# Reading a growth rate from three bars

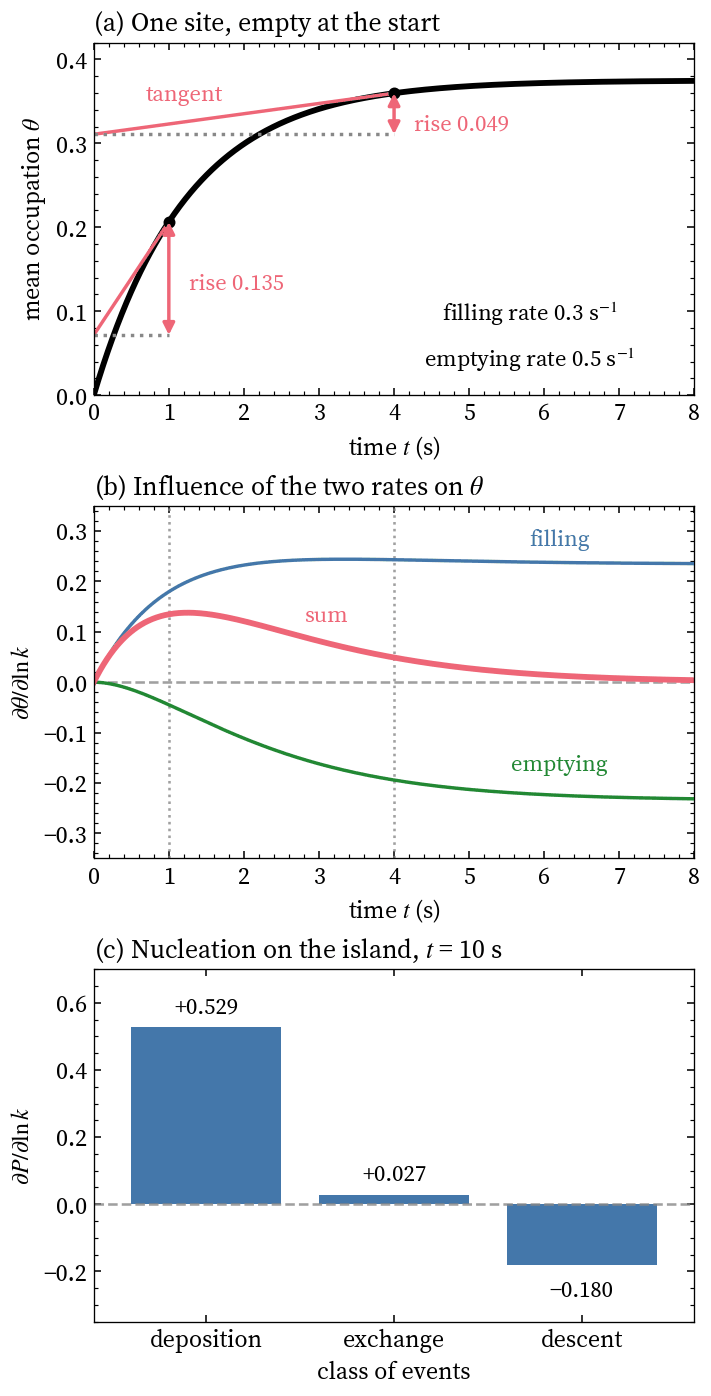

Panels (a) and (b) follow a single site that fills and empties at random. Panel (c) belongs to a model of a small aluminium island at 100 K, with roughly estimated barriers. The island starts bare, and $P$ is the probability that a second-layer nucleus has formed on it by time $t$. Atoms land (deposition), move across the top (exchange) or leave over the edge (descent). Each derivative is taken with respect to the logarithm of one rate constant $k$, with $t$ and the other rate constants fixed.

Compare the two red arrows in (a) with the height of the thick red curve in (b) at the dotted lines. Then apply what you find to (c).

**How fast is $P$ rising at $t=10$ s?**

- **A.** 0 s⁻¹
- **B.** 0.038 s⁻¹
- **C.** 0.053 s⁻¹
- **D.** 0.074 s⁻¹

## Answer: B

Each arrow is the tangent's rise from time zero to $t$, which is $t$ times the slope. The summed influences have the same height. Rate constants and time enter only as products $kt$, so speeding up every process by 1% has the same effect as waiting 1% longer. For the island,

$$\frac{dP}{dt}=\frac{0.529+0.027-0.180}{10\ \text{s}}=0.038\ \text{s}^{-1}.$$

The law holds here because the starting state does not depend on the rates and $P$ concerns only the state at time $t$.

## Why the others fail

- **A** needs influences that cancel, as the blue and green curves in (b) nearly do once the occupation levels off. The bars in (c) do not cancel.
- **C** counts deposition alone. A longer window also gives atoms more time to move and to descend.
- **D** adds the bar lengths without their signs. Faster descent lowers $P$, because it removes atoms that could have joined a nucleus.